# Solution key: the Breit operator and the 1s ionisation energy of two-electron gold

## Premises and conventions

We use atomic units with Gaussian electromagnetism: $\hbar=m_e=e=1$ and $c=1/\alpha$. The fine-structure constant is $\alpha$ = 1/137.036, and the unit of energy is 27.211 eV. The nucleus is a fixed point charge $Z$, and

$$\zeta=Z\alpha,\qquad \gamma=\sqrt{1-\zeta^2}.$$

We take $\zeta<\sqrt3/2$, so that $\gamma>1/2$. The orbitals are bound eigenfunctions, with energies $\varepsilon_a$, of

$$h=c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2-\frac Zr,\qquad \boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Two orbitals define a transition density and a transition current (in units of $c$):

$$\rho_{a'a}=\psi_{a'}^\dagger\psi_a,\qquad \mathbf j_{a'a}=\psi_{a'}^\dagger\boldsymbol\alpha\,\psi_a .$$

We write $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$ and $\mathbf n=\mathbf r_{12}/r_{12}$. A hat on a vector marks a unit vector, and repeated Cartesian indices are summed.

In the Coulomb gauge the electrons repel each other through the instantaneous potential $1/r_{12}$ and couple to the transverse field through $H'=\sum_i\boldsymbol\alpha_i\cdot\mathbf A(\mathbf r_i)$. We keep the Coulomb repulsion to first order and the exchange of one transverse photon between different electrons. Self-energy and vacuum polarisation are not part of the model.

## Question 1. One transverse photon

*Find the interaction that results when one electron emits a transverse photon and the other absorbs it.*

**Solution.** In a periodic volume $V$ the field is

$$\mathbf A(\mathbf r)=\sum_{\mathbf k,\lambda}\sqrt{\frac{2\pi c^2}{V\omega}}\;\mathbf e_{\mathbf k\lambda}\left(d_{\mathbf k\lambda}e^{i\mathbf k\cdot\mathbf r}+d^\dagger_{\mathbf k\lambda}e^{-i\mathbf k\cdot\mathbf r}\right),\qquad \omega=ck .$$

Here $d_{\mathbf k\lambda}$ annihilates a photon. The two real polarisation vectors and $\hat{\mathbf k}$ form an orthonormal basis, so

$$\sum_\lambda (\mathbf e_{\mathbf k\lambda})_i(\mathbf e_{\mathbf k\lambda})_j=\delta_{ij}-\frac{k_ik_j}{k^2}.$$

Let electron 1 go from $a$ to $a'$ and electron 2 from $b$ to $b'$, with the energy transfer $\Delta=\varepsilon_a-\varepsilon_{a'}=\varepsilon_{b'}-\varepsilon_b$. Second-order perturbation theory in $H'$ contains two time orderings. The energy denominator is $\Delta-\omega$ if electron 1 emits and $-\Delta-\omega$ if electron 2 emits.

After the substitution $\mathbf k\to-\mathbf k$ in the first ordering, both carry the phase $e^{i\mathbf k\cdot\mathbf r_{12}}$. For a mode with $\omega\ne|\Delta|$ their weights add to

$$\frac{2\pi c^2}{V\omega}\left(\frac1{\Delta-\omega}+\frac1{-\Delta-\omega}\right)=-\frac1V\,\frac{4\pi}{k^2-\Delta^2/c^2}.\tag{1}$$

The Breit operator is defined by the static value, $\Delta=0$. Replacing $V^{-1}\sum_{\mathbf k}$ by an integral gives

$$B=-\alpha_{1i}\,\alpha_{2j}\,D_{ij}(\mathbf r_{12}),\qquad D_{ij}(\mathbf r)=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\left(\delta_{ij}-\frac{k_ik_j}{k^2}\right)e^{i\mathbf k\cdot\mathbf r}.\tag{2}$$

## Question 2. The operator in position space

*Evaluate the transform, separate the Gaunt term, and bound the size of the interaction.*

**Solution.** The integrand of (2) is a rotationally covariant tensor, homogeneous of degree $-2$ in $\mathbf k$. Its transform is therefore homogeneous of degree $-1$ in $\mathbf r$ and has the form

$$D_{ij}=\frac{c_1\delta_{ij}+c_2\,n_in_j}{r},\qquad \mathbf n=\frac{\mathbf r}{r}.$$

Two conditions fix the constants.

- The projector has trace 2, and $4\pi/k^2$ transforms into $1/r$. Hence $3c_1+c_2=2$.
- The projector annihilates $\mathbf k$, so $\partial_iD_{ij}=0$. Since $\partial_j(1/r)=-n_j/r^2$ and $\partial_i(n_in_j/r)=n_j/r^2$, we need $c_1=c_2$.

Thus $c_1=c_2=1/2$, and

$$\boxed{B=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\cdot\mathbf n)(\boldsymbol\alpha_2\cdot\mathbf n)}{2r_{12}}}\tag{3}$$

The $\delta_{ij}$ in (2) gives the Gaunt term. The remainder follows from $\partial_{1i}\partial_{2j}r_{12}=-(\delta_{ij}-n_in_j)/r_{12}$, so that $B=B_{\rm G}+B_{\rm gauge}$ with

$$B_{\rm G}=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r_{12}},\qquad B_{\rm gauge}=-\frac12(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2)\,r_{12}.\tag{4}$$

The gradients act on $r_{12}$ and not on the wave function. With the abbreviations

$$X=\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r_{12}},\qquad Y=\frac{(\boldsymbol\alpha_1\cdot\mathbf n)(\boldsymbol\alpha_2\cdot\mathbf n)}{r_{12}},$$

the three operators are

$$B=-\tfrac12(X+Y),\qquad B_{\rm G}=-X,\qquad B_{\rm gauge}=\tfrac12(X-Y).\tag{5}$$

The matrix $(\delta_{ij}+n_in_j)/2$ has the eigenvalues $1,\tfrac12,\tfrac12$. If two orbitals obey $|\mathbf j_{aa}|\le\kappa\rho_{aa}$ and $|\mathbf j_{bb}|\le\kappa\rho_{bb}$ at every point, it follows that

$$|\langle ab|B|ab\rangle|\le\kappa^2\,\langle ab|r_{12}^{-1}|ab\rangle .\tag{6}$$

The constant $\kappa$ bounds the local speed in units of $c$. For $\kappa=Z\alpha$ the Breit element is at most $(Z\alpha)^2$ times the Coulomb repulsion.

## Question 3. Matrix elements of the gauge term

*Express the gauge term through the orbital energies.*

**Solution.** In the combination $\psi_{a'}^\dagger(h\psi_a)-(h\psi_{a'})^\dagger\psi_a$ the mass term and the local potential cancel. The kinetic term leaves $-ic\,\nabla\cdot\mathbf j_{a'a}$, which gives the continuity equation

$$\nabla\cdot\mathbf j_{a'a}=\frac ic\,(\varepsilon_a-\varepsilon_{a'})\,\rho_{a'a}.\tag{7}$$

We integrate the gauge term in (4) by parts, once in each coordinate. The surface terms vanish for bound orbitals, and each current is replaced by its divergence:

$$\langle a'b'|B_{\rm gauge}|ab\rangle=\frac{(\varepsilon_a-\varepsilon_{a'})(\varepsilon_b-\varepsilon_{b'})}{2c^2}\iint\rho_{a'a}(\mathbf r_1)\,r_{12}\,\rho_{b'b}(\mathbf r_2)\,d^3r_1\,d^3r_2 .\tag{8}$$

The element is zero whenever one of the electrons keeps its energy.

## Question 4. The smallest model

*Take the two $1s_{1/2}$ spinors as the basis for two electrons. Find their densities and currents.*

**Solution.** Two electrons need at least two spinors, and with two there is a single antisymmetric state:

$$\Psi=\frac1{\sqrt2}\left[\psi_\uparrow(1)\psi_\downarrow(2)-\psi_\downarrow(1)\psi_\uparrow(2)\right].\tag{9}$$

The expectation value in $\Psi$ is therefore the eigenvalue of the model. Both spinors have the same energy, so $\Delta=0$ in every matrix element. In this basis the static operator (3) equals the one-photon interaction (1) without further approximation.

An $s_{1/2}$ orbital with a constant two-spinor $\chi_m$ has the form

$$\psi_m=\frac1{\sqrt{4\pi}\,r}\begin{pmatrix}P(r)\,\chi_m\\ iQ(r)\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\chi_m\end{pmatrix}.$$

The Dirac equation becomes

$$c\left(\frac{dQ}{dr}+\frac Qr\right)=\left(\varepsilon-c^2+\frac Zr\right)P,\qquad -c\left(\frac{dP}{dr}-\frac Pr\right)=\left(\varepsilon+c^2+\frac Zr\right)Q .$$

We insert $P,Q\propto r^\gamma e^{-Zr}$ and compare the constant terms and the terms in $1/r$. Both equations hold for $\varepsilon=\gamma c^2$ and

$$P=\sqrt{\frac{1+\gamma}2\,w},\qquad Q=\sqrt{\frac{1-\gamma}2\,w},\qquad w(r)=\frac{(2Z)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2Zr}.\tag{10}$$

The function $w$ is normalised to 1 on $0<r<\infty$. Equation (10) gives $P^2+Q^2=w$ and $2PQ=\zeta w$.

For the current we use $\boldsymbol\sigma(\boldsymbol\sigma\cdot\hat{\mathbf r})=\hat{\mathbf r}+i\,\hat{\mathbf r}\times\boldsymbol\sigma$ and its adjoint. For any two $s_{1/2}$ orbitals the result, written as a matrix in the labels $m',m$, is

$$\mathbf j_{a'a}=\frac{(P_{a'}Q_a+Q_{a'}P_a)\,\boldsymbol\sigma\times\hat{\mathbf r}+i\,(P_{a'}Q_a-Q_{a'}P_a)\,\hat{\mathbf r}}{4\pi r^2}.\tag{11}$$

Within the $1s$ shell the radial functions are the same, so the radial part drops out. With $\rho=w/(4\pi r^2)$,

$$\rho_{m'm}=\rho\,\delta_{m'm},\qquad \mathbf j_{m'm}=\zeta\,\rho\;\boldsymbol\sigma_{m'm}\times\hat{\mathbf r}.\tag{12}$$

The diagonal currents circle the spin axis and satisfy $|\mathbf j_{mm}|\le\zeta\rho$. The premise of (6) thus holds with $\kappa=Z\alpha$.

## Question 5. Angular integrals

*Reduce the Coulomb, Gaunt and gauge terms of the model to radial integrals, without using (8).*

**Solution.** Let $r_<$ and $r_>$ be the smaller and the larger of $r_1,r_2$, and define

$$J=\iint\frac{w(r_1)w(r_2)}{r_>}\,dr_1dr_2,\qquad K=\iint w(r_1)w(r_2)\,\frac{r_<}{r_>^2}\,dr_1dr_2 .$$

With $u=\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2$, the Legendre expansion of $1/r_{12}$ gives

$$\frac12\int_{-1}^1\frac{du}{r_{12}}=\frac1{r_>},\qquad \frac12\int_{-1}^1\frac{u\,du}{r_{12}}=\frac{r_<}{3r_>^2}.\tag{13}$$

**Coulomb term.** The density in (12) is spherical and diagonal in $m$. The direct integral is $J$, and the exchange integral vanishes.

**The operator $X$.** From here on $\boldsymbol\sigma_1$ and $\boldsymbol\sigma_2$ act on the labels $m$ of the two electrons. An average over common rotations of both directions at fixed $u$ replaces $\hat r_{1i}\hat r_{2j}$ by $u\,\delta_{ij}/3$. Hence

$$(\boldsymbol\sigma_1\times\hat{\mathbf r}_1)\cdot(\boldsymbol\sigma_2\times\hat{\mathbf r}_2)=u\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2-(\boldsymbol\sigma_1\cdot\hat{\mathbf r}_2)(\boldsymbol\sigma_2\cdot\hat{\mathbf r}_1)\;\to\;\tfrac23\,u\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2 .$$

Together with (13) this gives

$$X=\tfrac29\,\zeta^2K\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2 .\tag{14}$$

**The operator $Y$.** Put $\mathbf q=\hat{\mathbf r}_1\times\hat{\mathbf r}_2$. Then

$$(\boldsymbol\sigma_1\times\hat{\mathbf r}_1)\cdot\mathbf r_{12}=-r_2\,\boldsymbol\sigma_1\cdot\mathbf q,\qquad (\boldsymbol\sigma_2\times\hat{\mathbf r}_2)\cdot\mathbf r_{12}=-r_1\,\boldsymbol\sigma_2\cdot\mathbf q .$$

The rotational average replaces $q_iq_j$ by $(1-u^2)\delta_{ij}/3$. Since $\partial_u(1/r_{12})=r_1r_2/r_{12}^3$, an integration by parts gives the coefficient of $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$:

$$\frac16\int_{-1}^1(1-u^2)\,\frac{r_1r_2}{r_{12}^3}\,du=\frac13\int_{-1}^1\frac{u\,du}{r_{12}}=\frac29\,\frac{r_<}{r_>^2}.$$

This is the coefficient found for $X$, so $Y=X$ in the model. By (5),

$$B_{\rm gauge}=0,\qquad B=B_{\rm G}=-\tfrac29\,\zeta^2K\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2 .\tag{15}$$

**The antisymmetric state.** The operator $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ has the eigenvalue $+1$ on the three symmetric states, which the Pauli principle excludes. On the state (9) its eigenvalue is $-3$, so the Breit energy is

$$E_{\rm B}=\tfrac23\,\zeta^2K>0 .\tag{16}$$

The element of $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ between $\uparrow\downarrow$ and itself is $-1$, and that between $\uparrow\downarrow$ and $\downarrow\uparrow$ is $2$. One third of $E_{\rm B}$ is therefore direct, and two thirds are exchange.

## Question 6. Radial integrals

*Obtain $J$ and $E_{\rm B}$ in closed form.*

**Solution.** Set $\nu=2\gamma$ and substitute $2Zr_<=st$ and $2Zr_>=s(1-t)$, with $0<t<1/2$. The Jacobian from the scaled radii to $s,t$ is $s$, and the two orderings of the radii give a factor 2. The integral over $s$ is $\Gamma(2\nu+1)$, so

$$J=\frac{4Z\,\Gamma(2\nu+1)}{\Gamma(\nu+1)^2}\,T_0,\qquad K=\frac{4Z\,\Gamma(2\nu+1)}{\Gamma(\nu+1)^2}\,T_1,$$

$$T_l=\int_0^{1/2}t^{\nu+l}(1-t)^{\nu-l-1}\,dt .$$

In $T_0$ we write the integrand as $[\tfrac12-\tfrac12(1-2t)]\,[t(1-t)]^{\nu-1}$. The first part gives a quarter of Euler's beta integral, and the second is a total derivative. One integration by parts reduces $T_1$ to $T_0$:

$$T_0=\frac{\Gamma(\nu)^2}{4\,\Gamma(2\nu)}-\frac{4^{-\nu}}{2\nu},\qquad T_1=\frac{(\nu+1)\,T_0-4^{-\nu}}{\nu-1}.$$

The denominator $\nu-1$ is positive because $\gamma>1/2$. With

$$C=\frac{\Gamma(4\gamma+1)}{2^{4\gamma}\,\Gamma(2\gamma+1)^2}$$

the integrals become

$$J=\frac{Z\,(1-C)}{\gamma},\qquad K=Z\,\frac{2\gamma+1-(6\gamma+1)\,C}{\gamma\,(2\gamma-1)}.\tag{17}$$

The Breit energy of the model, to all orders in $Z\alpha$, is

$$\boxed{E_{\rm B}=\frac23\,Z^3\alpha^2\;\frac{2\gamma+1-(6\gamma+1)\,C}{\gamma\,(2\gamma-1)}}\tag{18}$$

## Question 7. Gold

*Find the 1s ionisation energy of the model for a gold nucleus that carries the two 1s electrons and no others.*

**Solution.** The initial energy is $2\gamma c^2+J+E_{\rm B}$. In the final state one electron is bound with the energy $\gamma c^2$, and the other is at rest at infinity with the energy $c^2$. The difference is

$$I=(1-\gamma)\,c^2-J-E_{\rm B}.\tag{19}$$

For $Z$ = 79 we have $\zeta$ = 0.57649, $\gamma$ = 0.81710 and $C$ = 0.40928. Equation (17) gives $J$ = 57.11 and $K$ = 33.29 in atomic units, and (18) gives $E_{\rm B}$ = 7.376 in the same units.

| Contribution to $I$ | Value in keV |
|---|---|
| Dirac binding energy, $(1-\gamma)c^2$ | 93.460 |
| Coulomb repulsion, $-J$ | -1.554 |
| Gaunt term, $-E_{\rm B}$ | -0.201 |
| Gauge term | 0 |
| **Ionisation energy of the model** | **91.705** |

With the Coulomb repulsion alone the ionisation energy would be 91.906 keV. Transverse photon exchange lowers it by 200.7 eV, or 0.22 per cent. The direct part of this shift is 66.9 eV, and the exchange part is 133.8 eV. These values belong to the two-electron ion with a point nucleus, at first order in the interaction between the electrons.

## Question 8. Comparison with the general statement

*Compare the model with (3), (4), (6) and (8): (a) the size relative to the Coulomb repulsion, (b) the limit of small $Z\alpha$, (c) the role of the gauge term.*

**(a) Relative size.** Equation (16) gives

$$\frac{E_{\rm B}}{J}=\eta\,(Z\alpha)^2,\qquad \eta=\frac{2K}{3J}.\tag{20}$$

Each of the two currents (12) supplies one factor $Z\alpha$. Since $r_</r_>^2\le1/r_>$, we have $0<K<J$ and hence $0<\eta<2/3$. The direct part, $\tfrac29\zeta^2K$, obeys the bound (6), and the sum of the direct and exchange parts also lies below $\zeta^2J$.

Equations (17) and (18) give the following values for four two-electron ions.

| Nucleus | $Z$ | $J$ in eV | $E_{\rm B}$ in eV | $(Z\alpha)^2$ | $\eta$ |
|---|---|---|---|---|---|
| Li | 3 | 51.03 | 0.00978 | 4.79 × 10⁻⁴ | 0.4000 |
| Si | 14 | 239.0 | 0.997 | 0.0104 | 0.3997 |
| Cu | 29 | 501.6 | 8.96 | 0.0448 | 0.3987 |
| Au | 79 | 1554 | 201 | 0.332 | 0.3886 |

For gold the Breit energy is 12.9 per cent of the Coulomb repulsion.

**(b) Small $Z\alpha$.** At $\gamma=1$ we have $C=3/8$, so the leading terms are

$$J\to\frac58Z,\qquad K\to\frac38Z,\qquad E_{\rm B}\to\frac14Z^3\alpha^2,\qquad \eta\to\frac25 .\tag{21}$$

The same limit follows directly from the kernel (2). At leading order $\rho=Z^3e^{-2Zr}/\pi$, so $\nabla\rho=-2Z\rho\,\hat{\mathbf r}$, and (12) becomes $\mathbf j=-\tfrac\alpha2\,\boldsymbol\sigma\times\nabla\rho$. The Fourier transform of this current is perpendicular to $\mathbf k$, so the projector leaves it unchanged.

The angular average of $(\boldsymbol\sigma_1\times\mathbf k)\cdot(\boldsymbol\sigma_2\times\mathbf k)$ is $\tfrac23k^2\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$, and its factor $k^2$ cancels the $1/k^2$ of the kernel. Parseval's theorem then gives a contact interaction:

$$B\to-\frac{2\pi}3\,\alpha^2\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\int\rho^2\,d^3r .$$

With $\int\rho^2d^3r=Z^3/(8\pi)$ and $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2=-3$, this is $Z^3\alpha^2/4$, in agreement with (21).

For gold the leading term is 178.6 eV, and the closed form (18) is larger by the factor 1.124. The Coulomb integral exceeds $5Z/8$ by the factor 1.157. The quotient of the two factors lowers $\eta$ from $2/5$ to 0.3886.

The nuclear charge $Z$ is varied in the figure, which shows $J$, $E_{\rm B}$ and $\eta$ from (17), (18) and (20), each divided by its leading term in (21). Both energies rise above their leading terms as $Z$ grows, the Coulomb integral somewhat faster than the Breit energy. The two corrections largely cancel in $\eta$, which for gold lies only 2.9 per cent below $2/5$.

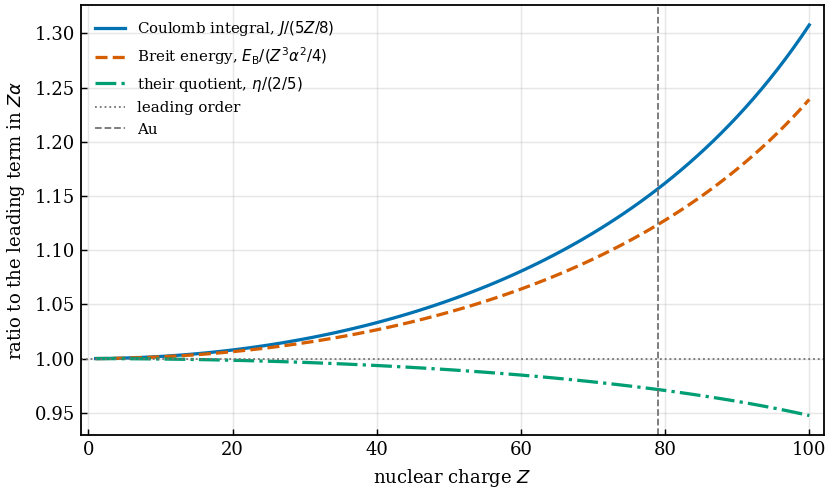

**(c) The gauge term.** The direct calculation (15) confirms (8): the $1s$ currents connect states of equal energy, have no divergence, and give no gauge contribution. The Gaunt term is therefore the whole Breit energy of the model, and each of the two terms in (3) supplies half of it.

The gauge term does not vanish as an operator. Equation (11) contains a radial current when the two orbitals have different ratios $Q/P$. To isolate the effect of such a current, give both electrons the test current $\mathbf j=\zeta\rho\,\hat{\mathbf r}$. Equation (13) then yields

$$\langle B_{\rm G}\rangle=-\tfrac13\,\zeta^2K .$$

This current is the gradient of a radial function, so its Fourier transform is parallel to $\mathbf k$. The projector in (2) annihilates it, and therefore

$$\langle B\rangle=0,\qquad \langle B_{\rm gauge}\rangle=+\tfrac13\,\zeta^2K .$$

With the gold density the two terms are −100.3 eV and +100.3 eV, and both carry the factor $(Z\alpha)^2$. The Gaunt term couples the transverse and the longitudinal parts of the currents alike. The gauge term subtracts the longitudinal coupling, which leaves the transverse interaction (2).